# Threshold laws and the complex scattering length for spin exchange in hydrogen

Dear colleague,

Two slow hydrogen atoms that can release hyperfine energy in an $s$-wave collision generally do so with a cross section that grows as $1/k$, while their rate constant stays finite. Both statements follow from the way free radial waves depend on energy outside the range of the force. I first derive the laws for any number of coupled channels, then condense the losses into one complex length, and finally work out a two-channel model of spin exchange.

## 1. Premises and conventions

Let $\mu$ be the reduced mass, $\mathbf r$ the separation of the atoms and $E$ the total energy in the centre-of-mass frame. A channel $j$ is an internal state of the pair with threshold energy $\varepsilon_j$, together with an orbital angular momentum $l_j$ and its projection. Its wave number is defined by

$$k_j^2=\frac{2\mu(E-\varepsilon_j)}{\hbar^2}.$$

The premises are these.

1. There are finitely many coupled channels, and all are open: $k_j>0$. A threshold is approached from above.
2. The coupling matrix $V(r)$ is real, symmetric, bounded, piecewise continuous and independent of energy. It vanishes for $r>R$.
3. A hard wall at some $r_c$ with $0<r_c<R$ keeps the atoms from closer approach.
4. At the threshold energy under study, the matrix $P$ defined below is invertible.

With the channel functions written as $u_j(r)/r$, the Schrödinger equation becomes

$$-u_j''+\frac{l_j(l_j+1)}{r^2}u_j+\frac{2\mu}{\hbar^2}\sum_n V_{jn}u_n=k_j^2u_j .\tag{1}$$

Collect the independent solutions as columns of a square matrix $\Phi(r,E)$ with $\Phi(r_c)=0$ and $\Phi'(r_c)=1$. These starting values do not depend on energy, and (1) is a linear equation whose coefficients are bounded on $[r_c,R]$ and linear in $E$. Hence $\Phi(R,E)$ and $\Phi'(R,E)$ are analytic in $E$.

## 2. Taking the threshold factors out of the free waves

For $r>R$ each channel is free. With the spherical Bessel functions $j_l$ and $y_l$, define

$$\hat j_l(x)=x\,j_l(x),\qquad \hat n_l(x)=-x\,y_l(x).$$

At large $x$ they approach $\sin(x-l\pi/2)$ and $\cos(x-l\pi/2)$. Their series are $x^{l+1}$ and $x^{-l}$, respectively, times a power series in $x^2$. The rescaled functions

$$s_l(r)=k^{-l-1}\hat j_l(kr),\qquad c_l(r)=k^{l}\,\hat n_l(kr)$$

therefore contain $k$ through $k^2$ alone, and at fixed $r>0$ they are analytic in energy, even at threshold. For example, $s_1\to r^2/3$ and $c_1\to 1/r$ as $k\to0$.

The Wronskian of two solutions of the same free equation is independent of $r$. Evaluated at large $r$ it gives

$$s_l'c_l-s_lc_l'=k^{-l-1}\,k^{l}\,k=1 .\tag{2}$$

Let $s$ and $c$ denote the diagonal matrices of these functions. Outside the force we can write $\Phi=sP+cQ$. Using (2) at $r=R$,

$$P=c\,\Phi'-c'\Phi,\qquad Q=s'\Phi-s\,\Phi' .$$

Everything on the right is analytic in $E$, so $P$ and $Q$ are too. By premise 4 we may multiply $\Phi$ from the right by $P^{-1}$ near the threshold, which gives

$$F=s+cM,\qquad M=QP^{-1},\tag{3}$$

with $M$ analytic in $E$. It is also real, since (1) and the starting values are real.

Next, $M$ is symmetric. Because $V$ is symmetric, (1) gives $(F^TF'-F'^TF)'=0$, and the bracket vanishes at the wall. Inserting (3) outside the force and using (2),

$$0=F^TF'-F'^TF=M^T-M .$$

All the unknown short-range physics now sits in a real symmetric matrix that varies smoothly through threshold. The singular behaviour sits in known powers of $k$.

## 3. The scattering matrix

Let $D$ be the diagonal matrix with entries $D_j=k_j^{\,l_j+1/2}$. Multiplying (3) from the right by $D$ gives

$$FD=k^{-1/2}\left(\hat j+\hat n K\right),\qquad K=DMD,\tag{4}$$

where $k^{-1/2}$, $\hat j$ and $\hat n$ are diagonal matrices. With $\theta_j=k_jr-l_j\pi/2$, the bracket at large $r$ is

$$\sin\theta+\cos\theta\,K=\frac1{2i}\left[e^{i\theta}(1+iK)-e^{-i\theta}(1-iK)\right].$$

The matrix $K$ is real and symmetric, so its eigenvalues $\lambda$ are real. The eigenvalues $1-i\lambda$ of $1-iK$ are then nonzero and the inverse exists. Multiplying from the right by $2i(1-iK)^{-1}$ produces waves of the form

$$k^{-1/2}\left[e^{i\theta}S-e^{-i\theta}\right],\qquad S=(1+iK)(1-iK)^{-1}.\tag{5}$$

This $S$ is unitary and symmetric. The factors $k^{-1/2}$ normalise each wave to equal flux.

Subtract the unit matrix and use $D(1-iDMD)^{-1}=(1-iD^2M)^{-1}D$. This identity follows from $(1-iD^2M)D=D(1-iDMD)$. The result is

$$S-1=2i\,D\,T\,D,\qquad T=M(1-iD^2M)^{-1}.\tag{6}$$

The inverse in $T$ exists even when an entry of $D$ vanishes. Indeed, $\det(1-iD^2M)=\det(1-iDMD)$, and the latter is a product of factors $1-i\lambda$, each of modulus at least one. Thus $T$ has a finite limit at threshold.

## 4. From the scattering matrix to cross sections

First treat the atoms as distinguishable. A plane wave with direction $\hat{\mathbf k}$ has the expansion

$$e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{lm}i^l j_l(kr)\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r}).$$

In channel $i$ its incoming radial part has modulus $4\pi|Y_{l_im_i}(\hat{\mathbf k})|/(2k_i)$. By (5), a unit-amplitude incoming wave in $i$ is accompanied by an outgoing wave of amplitude $(k_i/k_f)^{1/2}S_{fi}$ in $f$. Multiply the squared outgoing amplitude by the speed $\hbar k_f/\mu$ and divide by the incident flux $\hbar k_i/\mu$. The contribution to the cross section is

$$\frac{4\pi^2}{k_i^2}\,|Y_{l_im_i}(\hat{\mathbf k})|^2\,|S_{fi}|^2 .$$

Averaging over directions of incidence replaces $|Y|^2$ by $1/(4\pi)$ and removes interference between different entrance waves. Hence, for $f\ne i$,

$$\sigma(i\to f)=\frac{\pi}{k_i^2}|S_{fi}|^2 .\tag{7}$$

For elastic scattering in one channel the unscattered wave must be removed, so $S_{ii}-1$ replaces $S_{fi}$. For $l_i=0$, $|Y|^2$ equals $1/(4\pi)$ in every direction and the average changes nothing.

## 5. Wigner's threshold laws

Insert (6) into (7):

$$\sigma(i\to f)=4\pi\,k_i^{\,2l_i-1}\,k_f^{\,2l_f+1}\,|T_{fi}|^2 .\tag{8}$$

The limits of (8) have distinct meanings.

**Exothermic or entrance threshold.** Let $k_i\to0$ while $k_f$ tends to a positive value. Then $T_{fi}$ tends to a constant, and if that constant is nonzero,

$$\sigma(i\to f)\propto k_i^{\,2l_i-1}.$$

An entrance $s$ wave gives $1/k_i$, a $p$ wave gives $k_i$. The $s$ wave thus dominates near threshold whenever its coefficient is nonzero.

**Endothermic or exit threshold.** Let $k_f\to0$ while $k_i$ tends to a positive value. If the limiting $T_{fi}$ is nonzero,

$$\sigma(i\to f)\propto k_f^{\,2l_f+1}.$$

The two limits are linked by the symmetry of $S$. Equation (7) gives $k_i^2\sigma(i\to f)=k_f^2\sigma(f\to i)$ for individual channels, so a $1/k$ law for energy release implies a linear law in the exit wave number for the reverse process.

## 6. The complex scattering length

Now take an entrance channel with $l_i=0$ and write $k=k_i$. Assume that all other coupled channels have lower thresholds, so that they stay open with positive wave numbers as $k\to0$. From (6), $S_{ii}=1+2ikT_{ii}$. Define

$$a=\lim_{k\to0}\frac{1-S_{ii}}{2ik}=-T_{ii}\Big|_{k=0}\equiv\alpha-i\beta .\tag{9}$$

For a single channel, $S=e^{2i\delta}$ and this reduces to the convention $\delta\simeq-ka$. With several channels $a$ is complex, and its imaginary part is fixed by flux conservation. To see this, suppose first that $M$ is invertible. Then $T^{-1}=M^{-1}-iD^2$, and therefore

$$T-T^\dagger=T^\dagger\left[(T^\dagger)^{-1}-T^{-1}\right]T=2i\,T^\dagger D^2T .$$

Both ends of this equation are continuous in $M$, so it also holds when $M$ is singular. Its $ii$ element at $k=0$, where $D_i^2=0$, reads

$$\beta=\sum_{f\ne i}k_f^{\,2l_f+1}|T_{fi}|^2\ge0 .\tag{10}$$

This fixes the minus sign in $a=\alpha-i\beta$: absorption corresponds to positive $\beta$.

The elastic $s$-wave cross section follows from $S_{ii}-1\simeq-2ika$:

$$\sigma_{\rm el}=\frac{\pi}{k^2}|1-S_{ii}|^2\longrightarrow4\pi|a|^2=4\pi(\alpha^2+\beta^2).\tag{11}$$

For the inelastic cross section, unitarity gives $\sum_{f\ne i}|S_{fi}|^2=1-|S_{ii}|^2$. Since $-2ika=-2ik\alpha-2k\beta$,

$$|S_{ii}|^2=1-4k\beta+O(k^2),$$

and hence

$$\sigma_{\rm inel}=\frac{\pi}{k^2}\left(1-|S_{ii}|^2\right)=\frac{4\pi\beta}{k}+O(1).\tag{12}$$

Summing (8) over $f$ and using (10) gives the same leading term. The relative speed is $v=\hbar k/\mu$, so the rate constant obeys

$$\mathcal K=v\,\sigma_{\rm inel}\longrightarrow\frac{4\pi\hbar\beta}{\mu}.\tag{13}$$

The speed has cancelled. A velocity distribution concentrated at vanishing speed gives the same limit, because a constant is unchanged by averaging.

## 7. What changes for identical hydrogen atoms

Hydrogen atoms are composite bosons. For a pair whose internal state is symmetric under exchange of the atoms, the incident orbital wave is

$$\frac{e^{i\mathbf k\cdot\mathbf r}+e^{-i\mathbf k\cdot\mathbf r}}{\sqrt2}.$$

The two terms have equal even-$l$ parts and opposite odd-$l$ parts. Every even-$l$ amplitude is thus multiplied by $\sqrt2$, and every odd-$l$ amplitude vanishes. The amplitudes enter squared, so the $s$-wave results become

$$\sigma_{\rm el}\to8\pi|a|^2,\qquad \sigma_{\rm inel}\to\frac{8\pi\beta}{k},\qquad \mathcal K\to\frac{8\pi\hbar\beta}{\mu}.\tag{14}$$

Here a cross section counts events per pair, with the outgoing relative wave integrated over the full sphere. In an uncorrelated, nondegenerate gas of density $n$ there are $n^2\mathcal V^2/2$ pairs in a volume $\mathcal V$, each with event rate $\mathcal K/\mathcal V$, so the event rate per volume is $\mathcal K n^2/2$.

## 8. Spin exchange as a two-channel problem

Consider ground-state hydrogen atoms in zero magnetic field. Each electron spin and proton spin combine to $F=1$ or $F=0$, with the $F=1$ level higher by $E_{\rm hf}$. Let the interaction depend on $r$ and on the total electron spin alone: one potential for the electron singlet, another for the triplet. It then conserves $l$ and the total spin $F_{\rm tot}$ of the pair.

For $F_{\rm tot}=0$ the two electron spins and the two proton spins must form either two singlets or two triplets coupled to zero. The spin space has two dimensions. In terms of separated atoms its basis is

- $|i\rangle$: both atoms in $F=1$, coupled to $F_{\rm tot}=0$;
- $|f\rangle$: both atoms in $F=0$.

Both are symmetric under exchange of the atoms, so $s$ waves are allowed. The transition $i\to f$ releases $2E_{\rm hf}$.

We need the singlet content of each state. With electron spins $\mathbf s_1,\mathbf s_2$ in units of $\hbar$, the singlet projector is $1/4-\mathbf s_1\cdot\mathbf s_2$. In $|f\rangle$ each atom has zero total spin, so $\langle\mathbf s_1\rangle=\langle\mathbf s_2\rangle=0$. Since $|f\rangle$ is a product of atomic states, $\langle\mathbf s_1\cdot\mathbf s_2\rangle=0$ as well, and the singlet weight is $1/4$. The projector has trace one in this two-dimensional space, so the singlet weight of $|i\rangle$ is $3/4$. With a suitable choice of signs,

$$|i\rangle=\tfrac{\sqrt3}{2}|{\rm s}\rangle+\tfrac12|{\rm t}\rangle,\qquad |f\rangle=\tfrac12|{\rm s}\rangle-\tfrac{\sqrt3}{2}|{\rm t}\rangle .$$

Now adopt a contact model. In a pure spin state the zero-energy wave outside the force is proportional to $r-a_{\rm s}$ or $r-a_{\rm t}$, where $a_{\rm s}$ and $a_{\rm t}$ are the singlet and triplet scattering lengths. Extended to the origin, such a wave obeys $u(0)=-a_{\rm s,t}\,u'(0)$. The model imposes this condition at all energies used here, with free motion for $r>0$. In the basis $(i,f)$ it reads

$$u(0)=-A\,u'(0),\tag{15}$$

with

$$A_{ii}=\frac{3a_{\rm s}+a_{\rm t}}4,\quad A_{ff}=\frac{a_{\rm s}+3a_{\rm t}}4,\quad A_{if}=\frac{\sqrt3}{4}(a_{\rm s}-a_{\rm t}).$$

Since $s_0(0)=0$, $s_0'(0)=1$, $c_0(0)=1$ and $c_0'(0)=0$, equation (3) gives $M=-A$. This is real, symmetric and constant. Condition (15) thus replaces the wall and the finite-range force, and the steps from (4) onward apply.

For atoms entering in $i$, channel $f$ contains an outgoing wave, so $u_f'(0)=ik_fu_f(0)$. The second row of (15) then yields

$$u_f'(0)=-\frac{ik_fA_{if}}{1+ik_fA_{ff}}\,u_i'(0).$$

Substitution in the first row gives $u_i(0)=-\tilde a\,u_i'(0)$, where

$$\tilde a=A_{ii}-\frac{ik_fA_{if}^2}{1+ik_fA_{ff}} .\tag{16}$$

With $u_i\propto e^{ikr}S_{ii}-e^{-ikr}$, this condition becomes $S_{ii}-1=-ik\tilde a(S_{ii}+1)$, or

$$S_{ii}=\frac{1-ik\tilde a}{1+ik\tilde a}.$$

By definition (9), $a$ is the value of $\tilde a$ at $k=0$. Separating real and imaginary parts,

$$\alpha=A_{ii}-\frac{k_f^2A_{ff}A_{if}^2}{1+k_f^2A_{ff}^2},\qquad
\beta=\frac{k_fA_{if}^2}{1+k_f^2A_{ff}^2},\tag{17}$$

with $k_f=\sqrt{4\mu E_{\rm hf}}/\hbar$. The loss is proportional to $(a_{\rm s}-a_{\rm t})^2$ at fixed $A_{ff}$ and vanishes when the two scattering lengths coincide. Spin exchange is driven by the difference between singlet and triplet scattering.

## 9. Numerical illustration

Take a gas with every atom in $|F=1,m_F=0\rangle$. The normalised $F_{\rm tot}=0$ state of two spins one is

$$\frac{|1,-1\rangle-|0,0\rangle+|-1,1\rangle}{\sqrt3},$$

where the labels are the two values of $m_F$. A pair in this gas therefore has probability $1/3$ of being in $|i\rangle$. Exchange symmetry excludes $F_{\rm tot}=1$, and the remaining $F_{\rm tot}=2$ part has no lower channel, since an atom with $F=0$ and a partner with $F\le1$ cannot form total spin two. Combining this weight with (14), the exothermic rate constant is

$$\mathcal K_{00}=\frac13\,\frac{8\pi\hbar\beta}{\mu}.\tag{18}$$

The atomic mass is 1.008 amu, and $\mu$ is half of it. For the model I assume $E_{\rm hf}=$ 0.006 meV, $a_{\rm s}=$ 0.2 Å and $a_{\rm t}=$ 0.7 Å. The numbers below belong to this model. Let the temperature be 0.0001 K and the density 10¹² cm$^{-3}$.

The steps give:

| Quantity | Value |
|---|---|
| Exit wave number $k_f$ | 0.538 nm$^{-1}$ |
| Coupling length $A_{if}$ | −0.217 Å |
| Real part $\alpha$ | 0.325 Å |
| Loss length $\beta$ | 0.00252 Å |
| Elastic cross section in $i$, $8\pi\lvert a\rvert^2$ | 0.0265 nm² |
| Rate constant $\mathcal K_{00}$ from (18) | 2.66 × 10⁻¹³ cm³ s$^{-1}$ |

At the collision energy $k_BT$ the entrance wave number is 0.0144 nm$^{-1}$. The corresponding threshold cross section for exothermic exchange, including the spin weight, is $8\pi\beta/(3k)=$ 0.146 nm².

How far above threshold does the $1/k$ law for spin exchange hold? The plot compares it with the full two-channel model for a pair in $|i\rangle$, without the spin weight $1/3$, at fixed $a_{\rm s}=$ 0.2 Å, $a_{\rm t}=$ 0.7 Å and $E_{\rm hf}=$ 0.006 meV. The exothermic cross section follows the law while $k$ is well below the threshold value of $k_f$ and levels off above it, where the exit wave number grows along with $k$; the elastic one stays nearly constant throughout.

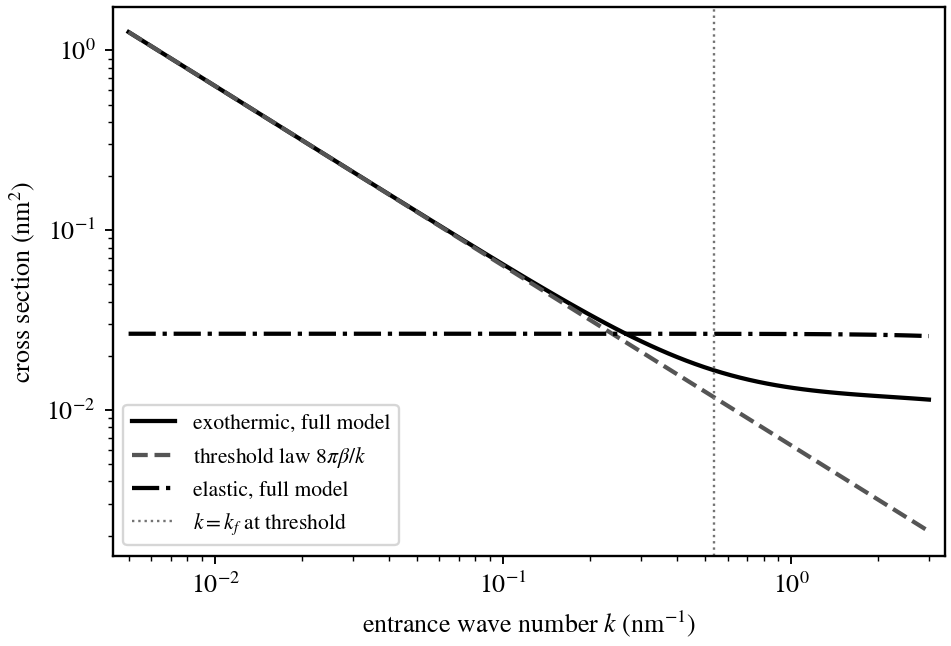

The limit can be checked inside the model. Keep the full energy dependence of $S_{fi}$, with $k_f^2$ increased by $k^2$, and average $v\sigma_{\rm inel}$ over a Maxwell distribution at this temperature. The result differs from the threshold value by a relative amount of 5.3 × 10⁻⁴.

The gas is nondegenerate: with the thermal wavelength $\lambda=h/\sqrt{2\pi m_{\rm H}k_BT}$, $n\lambda^3=$ 0.0053. Each exothermic event removes two atoms from $F=1$, and events occur at the rate $\mathcal K_{00}n^2/2$ per volume. The initial loss rate per atom is therefore $\mathcal K_{00}n=$ 0.266 s$^{-1}$.